# Directional $e_g$ hopping, orbital pseudospin and the cubic $e_g$ bands

## Premises and conventions

Consider holes in a cubic copper fluoride of the KCuF$_3$ kind. The ionic count K$^+$Cu$^{2+}$F$^-_3$ gives the configuration $3d^9$, that is, one hole per copper site. The model rests on these premises.

1. The copper sites form an undistorted simple cubic lattice with constant $a$. A fluorine site lies at the midpoint of each nearest-neighbour bond.
2. The copper hole occupies the two degenerate $e_g$ orbitals. Their hole energy is the zero of energy. A hole in a fluorine $p$ orbital has energy $\Delta>0$.
3. A hole hops between a copper site and an adjacent fluorine site. The hopping integral has axial symmetry about the line joining the two sites. All other hopping is set to zero.
4. The Hubbard repulsion and the other interactions are set to zero, which defines the bands before any Hubbard splitting. Spin is conserved, and its index is omitted.

The axes are labelled $g=x,y,z$, with unit vectors $\hat g$. The two $e_g$ basis states are
$$
|\zeta\rangle \propto f_\zeta=\tfrac12(2z^2-x^2-y^2),\qquad
|\xi\rangle \propto f_\xi=\tfrac{\sqrt3}{2}(x^2-y^2).
$$
The first is the orbital $3z^2-r^2$. On the unit sphere both functions have squared norm $4\pi/5$, and their overlap vanishes because its azimuthal factor is $\int_0^{2\pi}\cos2\varphi\,d\varphi=0$. With a common radial factor they therefore form an orthonormal pair after multiplication by one common constant.

## The orbital that points along each axis

The orbital directed along $x$ has the angular function $\tfrac12(2x^2-y^2-z^2)$. To express it in the basis, form
$$
-\tfrac12 f_\zeta+\tfrac{\sqrt3}{2}f_\xi
=-\tfrac14(2z^2-x^2-y^2)+\tfrac34(x^2-y^2)
=x^2-\tfrac12y^2-\tfrac12z^2 .
$$
This is the required function. Exchanging $x$ and $y$ leaves $f_\zeta$ unchanged and reverses $f_\xi$. In the ordered basis $(|\zeta\rangle,|\xi\rangle)$ the three directed orbitals are therefore the unit vectors
$$
u_z=\begin{pmatrix}1\\0\end{pmatrix},\qquad
u_x=\begin{pmatrix}-\frac12\\ \frac{\sqrt3}{2}\end{pmatrix},\qquad
u_y=\begin{pmatrix}-\frac12\\ -\frac{\sqrt3}{2}\end{pmatrix}.
$$
They are not mutually orthogonal: $u_g^{T}u_{g'}=-\tfrac12$ for $g\neq g'$. Three directed orbitals share a two-dimensional space.

Now take a bond along $g$. About this axis the orbital $3g^2-r^2$ has angular momentum projection $m=0$. The $e_g$ orbital orthogonal to it is a combination of $m=\pm2$; for $g=z$ it is $x^2-y^2$. A $p$ shell contains $m=0,\pm1$. Axial symmetry conserves $m$, so the orthogonal $e_g$ orbital does not couple to the fluorine on this bond. The orbital $3g^2-r^2$ couples to the fluorine orbital $p_g$, which has $m=0$. Let the magnitude of this coupling be $t_{pd}$.

## Pseudospin form of the projectors

Define the orbital pseudospin by
$$
T_z=\tfrac12\big(|\zeta\rangle\langle\zeta|-|\xi\rangle\langle\xi|\big),\qquad
T_x=\tfrac12\big(|\zeta\rangle\langle\xi|+|\xi\rangle\langle\zeta|\big).
$$
These operators are one half of the Pauli matrices $\sigma_z$ and $\sigma_x$. The projector on a directed orbital is $P_g=u_gu_g^T$. Multiplying out gives
$$
P_z=\begin{pmatrix}1&0\\0&0\end{pmatrix},\quad
P_x=\begin{pmatrix}\frac14&-\frac{\sqrt3}{4}\\-\frac{\sqrt3}{4}&\frac34\end{pmatrix},\quad
P_y=\begin{pmatrix}\frac14&\frac{\sqrt3}{4}\\ \frac{\sqrt3}{4}&\frac34\end{pmatrix}.
$$
Each matrix has trace 1, so its identity part is $\tfrac12$. Half the difference of its diagonal elements is the coefficient of $\sigma_z$, and its off-diagonal element is the coefficient of $\sigma_x$. Hence
$$
P_g=\tfrac12+\tau_g,\qquad
\tau_g=\cos\theta_g\,T_z+\sin\theta_g\,T_x,\qquad
\theta_g=\frac{2\pi n_g}{3},
$$
with the assignment
$$
n_z=0,\qquad n_y=1,\qquad n_x=2 .
$$
Reversing the sign of $|\xi\rangle$ reverses $T_x$ and interchanges the labels 1 and 2. The assignment thus belongs to the sign chosen for $f_\xi$.

The three directions $\theta_g$ are spaced by $2\pi/3$, so their cosines and their sines each sum to zero:
$$
\tau_x+\tau_y+\tau_z=0,\qquad P_x+P_y+P_z=\tfrac32 .
$$
The anticommutators follow from $\sigma_z^2=\sigma_x^2=1$ and $\sigma_z\sigma_x+\sigma_x\sigma_z=0$:
$$
\tau_g\tau_{g'}+\tau_{g'}\tau_g=\tfrac12\cos(\theta_g-\theta_{g'}) .
$$
This gives $\tau_g^2=\tfrac14$ and, for $g\ne g'$, an anticommutator equal to $-\tfrac14$.

## From fluorine orbitals to copper hopping

Let $d_{\mathbf R}$ be the column of the two hole annihilators at copper site $\mathbf R$. The annihilator of a hole in the directed orbital is $d_{\mathbf R g}=u_g^Td_{\mathbf R}$. Let $p_{\mathbf R g}$ annihilate a hole in $p_g$ at $\mathbf R+a\hat g/2$.

The two lobes of $p_g$ have opposite signs and face the two copper neighbours. Their couplings are therefore $+t_{pd}$ and $-t_{pd}$. These signs can be made equal. Write $\mathbf R=a(m_x,m_y,m_z)$ and $\epsilon_{\mathbf R}=(-1)^{m_x+m_y+m_z}$, and replace
$$
d_{\mathbf R}\to\epsilon_{\mathbf R}d_{\mathbf R},\qquad
p_{\mathbf Rg}\to\epsilon_{\mathbf R}p_{\mathbf Rg}.
$$
Since $\epsilon_{\mathbf R+a\hat g}=-\epsilon_{\mathbf R}$, the second coupling changes sign and the first does not. The hole Hamiltonian becomes
$$
H=\Delta\sum_{\mathbf R,g}p^\dagger_{\mathbf Rg}p_{\mathbf Rg}
+t_{pd}\sum_{\mathbf R,g}\Big[p^\dagger_{\mathbf Rg}\big(d_{\mathbf Rg}+d_{\mathbf R+a\hat g,g}\big)+\text{h.c.}\Big].
$$
A wave vector $\mathbf k$ in this convention corresponds to the wave vector $\mathbf k+\mathbf Q$ for the original orbital signs, where $\mathbf Q=(\pi/a)(1,1,1)$. All wave vectors below use the staggered convention.

Introduce Bloch operators, with the phase of each orbital taken at its own position. The two terms on a bond then carry the phases $e^{-ik_ga/2}$ and $e^{ik_ga/2}$. Their sum gives the coupling $2t_{pd}\cos(k_ga/2)$. If $\psi$ is the two-component copper amplitude and $\phi_g$ the fluorine amplitude, the one-hole equations are
$$
E\psi=2t_{pd}\sum_g\cos\!\Big(\frac{k_ga}{2}\Big)u_g\phi_g,\qquad
(E-\Delta)\phi_g=2t_{pd}\cos\!\Big(\frac{k_ga}{2}\Big)u_g^T\psi .
$$
For $E\neq\Delta$, solve the second equation for $\phi_g$ and insert it in the first:
$$
E(E-\Delta)\psi=\Lambda(\mathbf k)\psi,\qquad
\Lambda=4t_{pd}^2\sum_g\cos^2\!\Big(\frac{k_ga}{2}\Big)P_g .
$$
Let $\lambda$ be an eigenvalue of $\Lambda$. It is nonnegative, because $\Lambda$ is a sum of projectors with nonnegative weights. The branch that starts at the copper level is
$$
E=\frac{\Delta}{2}-\sqrt{\frac{\Delta^2}{4}+\lambda}.
$$

To reduce this to copper hopping, set $y=-E/\Delta$ and $q=\lambda/\Delta^2$. On this branch $y\ge0$ and $y(1+y)=q$. It follows that $y\le q$ and
$$
0\le q-y=y^2\le q^2 .
$$
To first order in $q$, then, $E=-\lambda/\Delta$, and the corresponding operator is $-\Lambda/\Delta$. Define
$$
t=\frac{t_{pd}^2}{\Delta},\qquad c_g=\cos(k_ga).
$$
With $2\cos^2(k_ga/2)=1+c_g$ and $\sum_gP_g=\tfrac32$, the operator becomes
$$
-\frac{\Lambda}{\Delta}=-2t\sum_g(1+c_g)P_g=-3t-2t\sum_gc_gP_g .
$$
The term $-3t$ is the same for both orbitals and every $\mathbf k$. Measuring energy from this shifted level leaves
$$
h(\mathbf k)=-2t\sum_gc_gP_g .
$$
Transforming back to the lattice gives
$$
H_{\rm eff}=-t\sum_{\mathbf R,g}\Big[d^\dagger_{\mathbf R+a\hat g}\big(\tfrac12+\tau_g\big)d_{\mathbf R}+\text{h.c.}\Big].
$$
This is the directional hopping. On a bond along $g$ it moves the component $3g^2-r^2$ with amplitude $-t$ and annihilates the orthogonal component. The off-diagonal elements of $P_x$ and $P_y$ show that the populations of $\zeta$ and $\xi$ are not separately conserved.

## Diagonalisation

Insert $P_g=\tfrac12+\tau_g$ into the Bloch Hamiltonian:
$$
h(\mathbf k)=-t\,s-2tB,\qquad s=c_x+c_y+c_z,\qquad B=\sum_gc_g\tau_g .
$$
The square of $B$ follows from the anticommutators:
$$
B^2=\frac14\sum_gc_g^2-\frac14(c_xc_y+c_yc_z+c_zc_x)=\frac{r^2}{4},
$$
where
$$
r=\sqrt{c_x^2+c_y^2+c_z^2-c_xc_y-c_yc_z-c_zc_x}.
$$
The matrix $B$ is Hermitian and traceless, so its two eigenvalues are $+r/2$ and $-r/2$. The cubic $e_g$ bands are therefore
$$
\boxed{E_\pm(\mathbf k)=-t\left[c_x+c_y+c_z\pm
\sqrt{c_x^2+c_y^2+c_z^2-c_xc_y-c_yc_z-c_zc_x}\,\right]}
$$
With $t>0$, $E_+$ is the lower band.

The radicand can also be written as
$$
r^2=\tfrac12\big[(c_x-c_y)^2+(c_y-c_z)^2+(c_z-c_x)^2\big].
$$
Hence it is nonnegative, and the bands touch precisely where the three cosines are equal. Within the Brillouin zone this condition is $|k_x|=|k_y|=|k_z|$, which describes the body diagonals.

## Band edges and total width

Use $\sum_gP_g=\tfrac32$ once more to write
$$
h(\mathbf k)+3t=2t\sum_g b_gP_g,\qquad b_g=1-c_g\ge0 .
$$
The right-hand side has no negative eigenvalue, so $E_\pm\ge-3t$. Its determinant is the product of its eigenvalues. Since $s$ and $r$ have the same algebraic form when $c_g$ is replaced by $b_g$,
$$
\det(h+3t)=t^2\Big[\Big(\sum_gb_g\Big)^2-\sum_gb_g^2+b_xb_y+b_yb_z+b_zb_x\Big]
=3t^2(b_xb_y+b_yb_z+b_zb_x).
$$
It vanishes exactly when at least two of the $b_g$ vanish. The lower edge $-3t$ is therefore reached along the three cubic axes through $\mathbf k=0$.

The orbital content explains these lines. For $\mathbf k=(0,0,k_z)$ one has $h=-3t+2t(1-c_z)P_z$. The orbital $\xi$ has the constant energy $-3t$, because it cannot hop along $z$. The orbital $\zeta$ has energy $-t-2tc_z$, the dispersion of a chain along $z$.

For the upper edge, shift $\mathbf k$ by $\mathbf Q$. All three cosines change sign, while $r$ is unchanged, so
$$
E_\pm(\mathbf k+\mathbf Q)=-E_\mp(\mathbf k).
$$
The spectrum is symmetric about zero, and its upper edge is $+3t$. The total width is
$$
W=3t-(-3t)=6t .
$$
At $\mathbf k=0$ both bands have energy $-3t$, and at $\mathbf k=\mathbf Q$ both have $+3t$. Each band consequently spans the full width by itself.

The plot below shows both bands in units of $t$ along straight segments, drawn with equal lengths, joining $\mathbf ka=(0,0,0)$ at $\Gamma$, $(0,0,\pi)$ at X, $(0,\pi,\pi)$ at M, $(\pi,\pi,\pi)$ at R and $\Gamma$ again. The lower band is flat at $-3t$ from $\Gamma$ to X, and the upper band is flat at $+3t$ from M to R. On the body diagonal from R back to $\Gamma$ the two bands coincide.

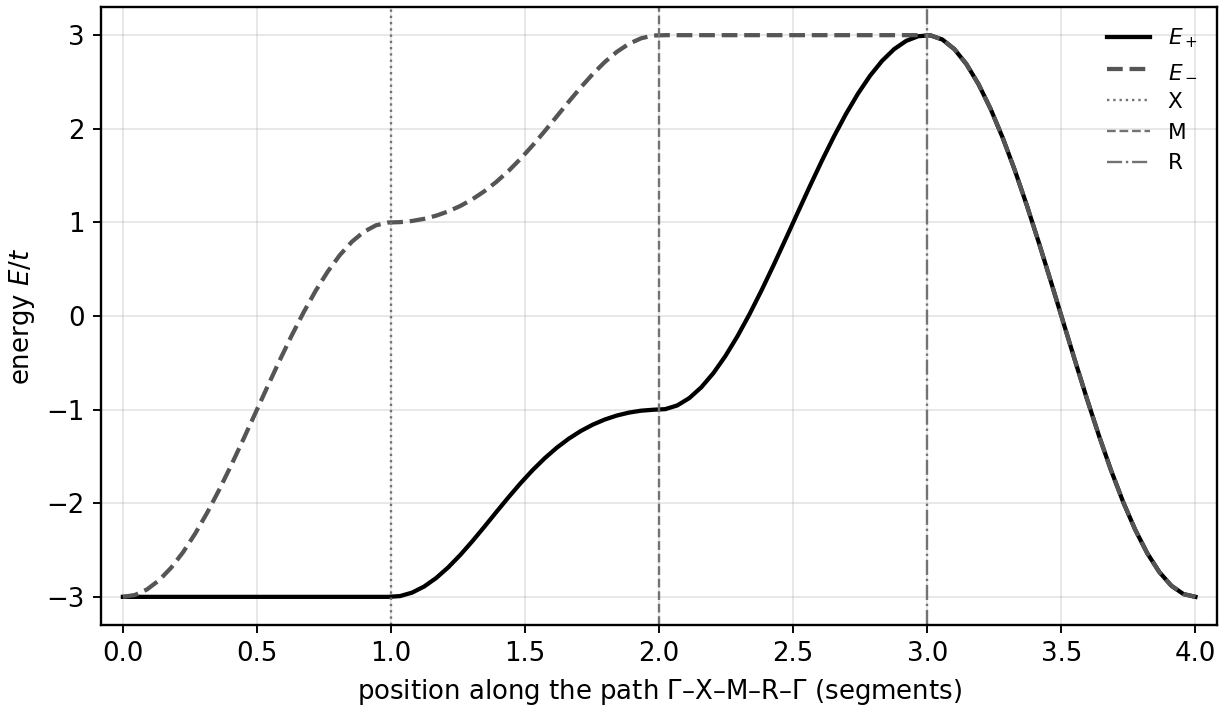

## Numerical illustration: hole bands of a KCuF$_3$-type model

Take an assumed copper–fluorine coupling $t_{pd}=1.0$ eV and an assumed fluorine hole energy $\Delta=8.0$ eV. These parameters specify a cubic model, and the resulting energies belong to that model. The hopping amplitude is
$$
t=\frac{t_{pd}^2}{\Delta}=125\ \text{meV},
$$
and the total width is
$$
W=6t=0.750\ \text{eV}.
$$

The table lists the band energies relative to the band centre. The last row is a point without special symmetry between the axes. There $(c_x,c_y,c_z)=(1,\tfrac12,0)$, so $s=\tfrac32$ and $r=\tfrac{\sqrt3}{2}$.

| $\mathbf ka$ | $E_+/t$ | $E_-/t$ | $E_+$ (meV) | $E_-$ (meV) |
|---|---:|---:|---:|---:|
| $(0,0,0)$ | $-3$ | $-3$ | −375 | −375 |
| $(0,0,\pi)$ | $-3$ | $1$ | −375 | 125 |
| $(\pi,\pi,0)$ | $-1$ | $3$ | −125 | 375 |
| $(\pi,\pi,\pi)$ | $3$ | $3$ | 375 | 375 |
| $(0,\pi/3,\pi/2)$ | $-(3+\sqrt3)/2$ | $-(3-\sqrt3)/2$ | −296 | −79.2 |

The elimination of fluorine can be checked with the same parameters. The eigenvalue $\lambda$ runs from 0 at $\mathbf k=\mathbf Q$ to $6t_{pd}^2$ at $\mathbf k=0$. Before the expansion in $\lambda/\Delta^2$, the width of the copper branch is therefore
$$
W_{pd}=\sqrt{\frac{\Delta^2}{4}+6t_{pd}^2}-\frac{\Delta}{2}=0.690\ \text{eV}.
$$
The relation $q-y=y^2$ gives the difference $W-W_{pd}=W_{pd}^2/\Delta=59.6$ meV, which is 7.9 percent of $W$.

Each band holds two holes per copper site, one for each spin. Completely filled bands would contain an even number of holes per site. The single hole per site therefore leaves at least one band partly filled, and the spin-unpolarised model without Hubbard repulsion is metallic.